The four-channel assumption in the kinetic inductance and quantum capacitance of a metallic tube

A metallic tube that conducts through four linear channels has, per unit length, the kinetic inductance and quantum capacitance

L₀ = h/(8e²vF),  C₀ = 8e²/(h vF),  L₀C₀ = 1/vF²,  (1)

where e > 0 is the elementary charge and vF the Fermi velocity. Neither the diameter, the temperature nor the Fermi level appears in (1). We derive it in a form that shows where the count of four channels is used, then admit the next subbands and evaluate their effect for a tube above a ground plane.

Model and definitions

The tube is a cylinder of diameter d, rolled from a sheet with two spin states and two valleys. In each valley the energy is a cone of slope ħvF, and energies are measured from its apex. The tube is metallic in the sense that the allowed transverse wave numbers, counted from the apex, are 2n/d with n an integer. With k the wave number along the axis z, the subbands are

E = ±√(n²Δ² + (ħvF k)²),  Δ = 2ħvF/d.  (2)

The velocity of a state is v = (1/ħ)∂E/∂k. For n = 0 the two signs join into two straight branches with v = +vF and v = −vF. Such a pair of right-moving and left-moving states is one channel, and spin and valley make four of them. Each value of |n| ≥ 1 adds eight conduction bands and eight valence bands (spin, valley and the sign of n), which begin at E = ±|n|Δ and in which |v| < vF.

The electrons are independent, apart from a common electrostatic potential that is uniform around the circumference. In equilibrium they follow the Fermi function f(E) with chemical potential μ and β = 1/(kB T). The weight with which a state responds to a small disturbance is

w(E) = −∂f/∂E = β/[4 cosh²(β(E − μ)/2)],  ∫ w dE = 1.

For any even function g of the velocity we define

S[g] = e² Σ ∫ (dk/2π) w(E) g(v),  (3)

where Σ runs over spin, valley, n and the two branches.

The quantum capacitance is CQ = e² ∂N/∂μ at fixed temperature, with N the number of excess electrons per unit length. Since ∂f/∂μ = w, it equals S[1].

For the inductance, apply a weak axial field F. We take the motion to be free of collisions, and the field to vary so slowly in space and time that each electron stays in its branch. Then ħ dk/dt = −eF, and with ∂f/∂k = −ħvw the change δf of the distribution obeys, to first order in F,

∂δf/∂t + v ∂δf/∂z = −eFvw.  (4)

The current is I = −e Σ ∫ (dk/2π) v δf. For a uniform field, (4) gives dI/dt = S[v²] F, and the kinetic inductance is defined by F = LK dI/dt. Thus

CQ = S[1],  1/LK = S[v²],  LK CQ = 1/⟨v²⟩,  (5)

where ⟨v²⟩ = S[v²]/S[1] is the mean square velocity of the responding states.

Where the assumption enters

Equation (5) contains all the subbands. The four-channel assumption is the step of keeping n = 0 alone in the sum (3). On each of the eight straight branches |dk| = dE/(ħvF), the speed is constant, and w integrates to one. Their contribution is therefore

S₀[g] = 8e² g(vF)/(2πħvF) = C₀ g(vF).  (6)

Setting g = 1 gives CQ = C₀, and setting g = v² gives 1/LK = C₀vF² = 1/L₀. This is (1).

The assumption does two things here. It fixes the number of branches, which supplies the factor 8, and it gives every responding state the same speed, which supplies the product rule. At T = 0 with |μ| < Δ, the weight w is a delta function at an energy that no other subband reaches, and (1) holds without correction. At T > 0 the weight is positive at all energies, so slower states take part. They add to both S[1] and S[v²] and lower ⟨v²⟩, whence

CQ > C₀,  LK < L₀,  LK CQ > 1/vF².

The first correction

Let μ lie between the edges ±Δ, with Δ − |μ| large compared with kB T. For a state with |n| ≥ 1 put y = exp(−β|E − μ|), so that w = βy/(1 + y)². Because

1 − 2y ≤ 1/(1 + y)² ≤ 1,

replacing w by βy overestimates the contribution of these states by a fraction of at most 2 exp[−β(Δ − |μ|)] of the value obtained. With this replacement, a conduction state at E and the valence state at −E together have the weight

w(E) + w(−E) = 2β cosh(βμ) exp(−βE).

For |n| = 1 we parametrise the band by a variable θ:

E = Δ cosh θ,  ħvF k = Δ sinh θ,  v = vF tanh θ.

Then dk = Δ cosh θ dθ/(ħvF). There are eight such pairs of bands, and the two signs of k give a further factor 2. With x = βΔ, their contribution to (3) is

S₁[g] = 4C₀ x cosh(βμ) ∫₀^∞ cosh θ exp(−x cosh θ) g(vF tanh θ) dθ.  (7)

Write the corrected values as

CQ = C₀(1 + a),  1/LK = (1 + b)/L₀.

For g = 1 the integral in (7) is the modified Bessel function K₁(x). For g = v² the integrand gains the factor vF² tanh²θ. Hence

a = 4x cosh(βμ) K₁(x),  (8)

b = 4x cosh(βμ) ∫₀^∞ (sinh²θ/cosh θ) exp(−x cosh θ) dθ.  (9)

The product becomes vF² LK CQ = (1 + a)/(1 + b), which to first order is 1 + a − b, with

a − b = 4x cosh(βμ) ∫₀^∞ exp(−x cosh θ) dθ/cosh θ > 0.  (10)

For large x the integrals are dominated by small θ. Putting cosh θ ≈ 1 + θ²/2 in the exponent and keeping the leading power of θ in the prefactor leaves Gaussian integrals, which give

a ≈ 2√(2πx) cosh(βμ) exp(−x),  b ≈ a/x.  (11)

The correction is thermally activated and has no expansion in powers of T. It is larger in the capacitance than in the inductance by a factor of about x. The reason is contained in (5): the capacitance counts every responding state equally, whereas the inverse inductance weights it with v², and the carriers near a band edge have a mean square velocity of about vF²/x.

The subbands with |n| = 2 follow from (8) and (9) on replacing x by 2x at fixed βμ. By (11), their contribution to a is smaller than that of |n| = 1 by a factor that approaches √2 exp(−x). Equations (8) and (9) are thus the leading terms in the small quantity exp[−β(Δ − |μ|)].

The tube above a ground plane

Let the axis lie at height H above a conducting plane, in a uniform dielectric of relative permittivity εr. We treat the field as electrostatic and take all wavelengths to be long compared with H. The potential φ of the tube and its charge ρ per unit length are then related by ρ = CE φ, where the image solution for a cylinder above a plane gives

CE = 2πεrε₀/arcosh(2H/d).  (12)

We abbreviate r = C₀/CE. The plane enters the problem through CE, which fixes both μ at a given voltage and the potential ρ/CE that accompanies a charge wave.

Assume that the tube is neutral, with μ = 0, when it is at the voltage of the plane. At a voltage V its electrochemical potential is −eV = μ − eφ, and φ = −eN/CE. For four channels the density of states is constant, so e²N = C₀μ and

μ = −eV/(1 + r).  (13)

This value may be used in (8) and (9) to first order. To see this, integrate C₀a over μ, which shows that the upper subbands add C₀(a/β) tanh(βμ) to e²N. At fixed V they therefore shift the chemical potential by

δ(βμ) = −a tanh(βμ) r/(1 + r).  (14)

Since C₀ and L₀ do not depend on μ, the shift acts through a and b alone. It changes each by the fraction tanh(βμ) δ(βμ), whose magnitude is less than a, and is an effect of second order.

Now superpose a small wave proportional to exp[iq(z − st)], with wave number q and speed s, and let φ and ρ denote its amplitudes. With F = −iqφ, equation (4) gives

δf = −eφ w v/(s − v).

The part of this that is even in v is −eφ w v²/(s² − v²), and the odd part carries no charge. Inserting ρ = −e Σ ∫ (dk/2π) δf into ρ = CE φ gives the condition for a wave:

CE = S[v²/(s² − v²)].  (15)

For s > vF the right side falls steadily from infinity to zero, so there is one root in that range. With four channels, (6) turns (15) into CE = C₀vF²/(s² − vF²), whose root is

s₀² = vF²(1 + r) = (1/L₀)(1/CE + 1/C₀).  (16)

This is the speed on a line with inductance L₀ and with CE and C₀ in series.

To include the next subbands, put σ = s²/vF² and divide (15) by C₀:

1/r = 1/(σ − 1) + J,  J = S₁[v²/(s² − v²)]/C₀.

The term J is already of first order and can be evaluated at σ = 1 + r, where σ − tanh²θ = r + sech²θ. Then

J = 4x cosh(βμ) ∫₀^∞ (sinh²θ/cosh θ) exp(−x cosh θ) dθ/(r + sech²θ).  (17)

Linearising 1/(σ − 1) about the same point gives δσ = r²J, and so

δs/s₀ = r²J/[2(1 + r)].  (18)

Because sech²θ lies between 0 and 1, comparison of (17) with (9) gives

(b/2) r²/(1 + r)² < δs/s₀ < (b/2) r/(1 + r).  (19)

The wave becomes faster, and for large r the fractional change approaches b/2. It is governed by the inductive correction b, the smaller of the two.

Inserting the corrected LK and CQ into the line formula (16) would give a different result,

(δs/s₀)line = [b − a/(1 + r)]/2.  (20)

The difference can be traced by multiplying (4) by −ev and summing over states. This gives ∂I/∂t + ∂P/∂z = F/LK, with P = −e Σ ∫ (dk/2π) v² δf. The equation of a line with a series quantum capacitance follows if LK P = ρ/CQ, that is, if P = ⟨v²⟩ρ. This relation holds when all states have one speed, or when the even part of δf is proportional to w. In the collisionless wave the even part carries the extra factor v²/(s² − v²), so the slow carriers contribute less to the charge than their share of CQ implies. Dropping the four-channel assumption therefore changes the form of the line equation as well as its coefficients, and the speed must be taken from (18).

Size of the correction

Take H = 100 nm, T = 300 K and V = 0.5 V. For the model tube we assume vF = 8.0 × 10⁵ m/s, εr = 2.5 and the three diameters in the table, so the results are those of this model. Equation (1) gives L₀ = 4.03 mH/m and C₀ = 387 pF/m for all three. The entries follow from (2), (12), (13), (8), (9) and (18).

d (nm) | x | CE (pF/m) | −μ (meV) | a | b | δs/s₀
2 | 20.4 | 26.3 | 31.7 | 6.1 × 10⁻⁸ | 2.8 × 10⁻⁹ | 1.2 × 10⁻⁹
4 | 10.2 | 30.2 | 36.2 | 0.0013 | 1.2 × 10⁻⁴ | 5.1 × 10⁻⁵
6 | 6.79 | 33.1 | 39.4 | 0.037 | 0.0045 | 0.0020

For the 6 nm tube, Δ = 176 meV and r = 11.7. To first order the quantum capacitance rises by 3.7 %, the kinetic inductance falls by 0.45 %, and their product exceeds 1/vF² by 3.3 %. The wave speed rises by 0.20 % from s₀ = 2.85 × 10⁶ m/s. The line formula (20) would give 0.081 %, and for the 2 nm tube it would give a change of the wrong sign. In every row δs/s₀ is less than a tenth of a.

The truncation can be checked on the widest tube. Evaluating (5) and (15) at the same μ, with the full weight w and all subbands up to |n| = 2, gives a = 0.0370, b = 0.00454 and δs/s₀ = 0.00197. The first-order values are 0.0372, 0.00455 and 0.00197, each within 2 % of these. The shift (14) of the chemical potential would lower a and b by a further 2.8 % of their values.

The height affects a and b through μ, and hence through the logarithmically varying denominator of (12). Doubling H lowers a for the widest tube from 0.037 to 0.031. The diameter, in contrast, stands in the exponent, since x is proportional to 1/d. Both factors of (8) grow with d: xK₁(x) has the negative derivative −xK₀(x), and |μ| increases with CE. There is consequently a single diameter at which a reaches 1 %. At 300 K and 100 nm above the plane it is 5.61 nm for the neutral tube and 5.01 nm at 0.5 V. Since b, a − b and δs/s₀ are all smaller than a, thinner tubes of this model obey the three relations (1) and the wave speed (16) to within 1 %.

Equations (8), (9) and (18) give the three corrections as functions of the diameter, plotted here on a logarithmic scale for T = 300 K, H = 100 nm and V = 0.5 V, together with a for the neutral tube. All rise steeply with d, and the two curves of a cross the 1 % level at the marked diameters. The inductive correction b lies well below a throughout, and δs/s₀ follows it at a little less than b/2, as (19) requires.

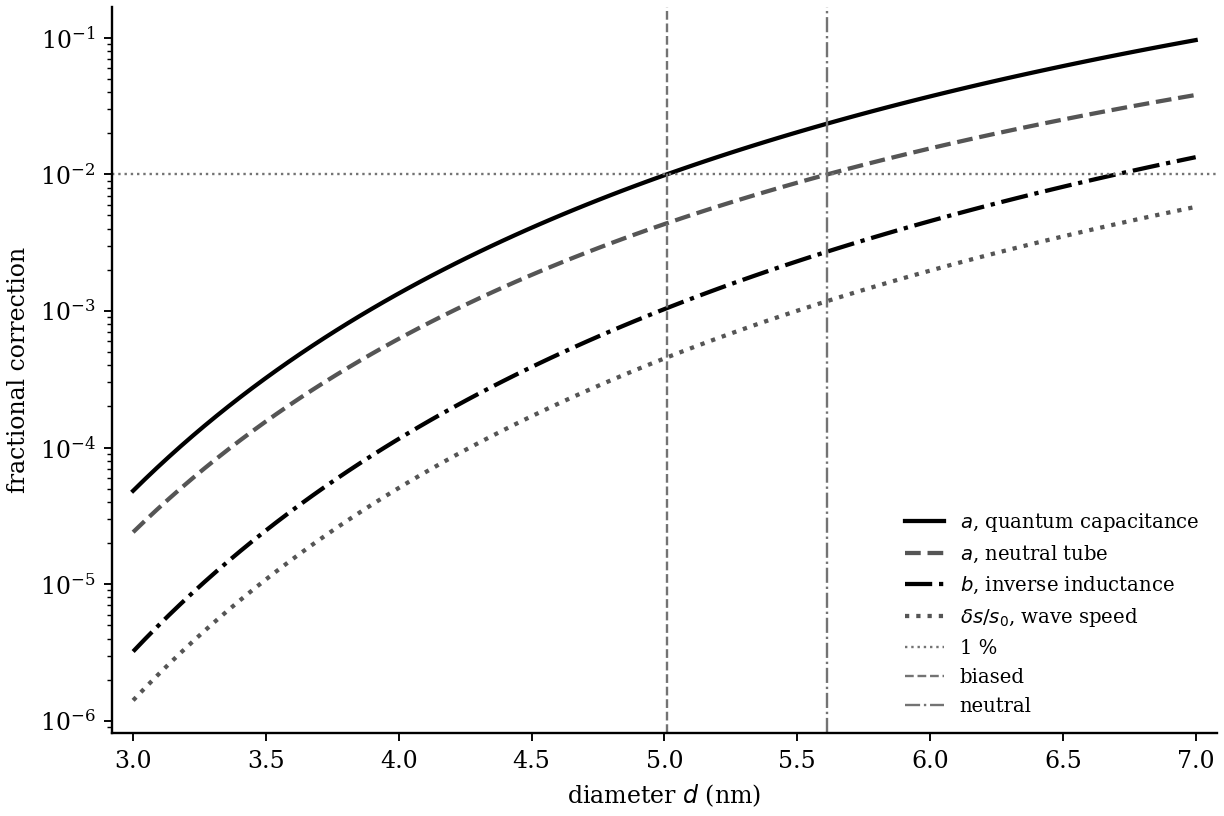

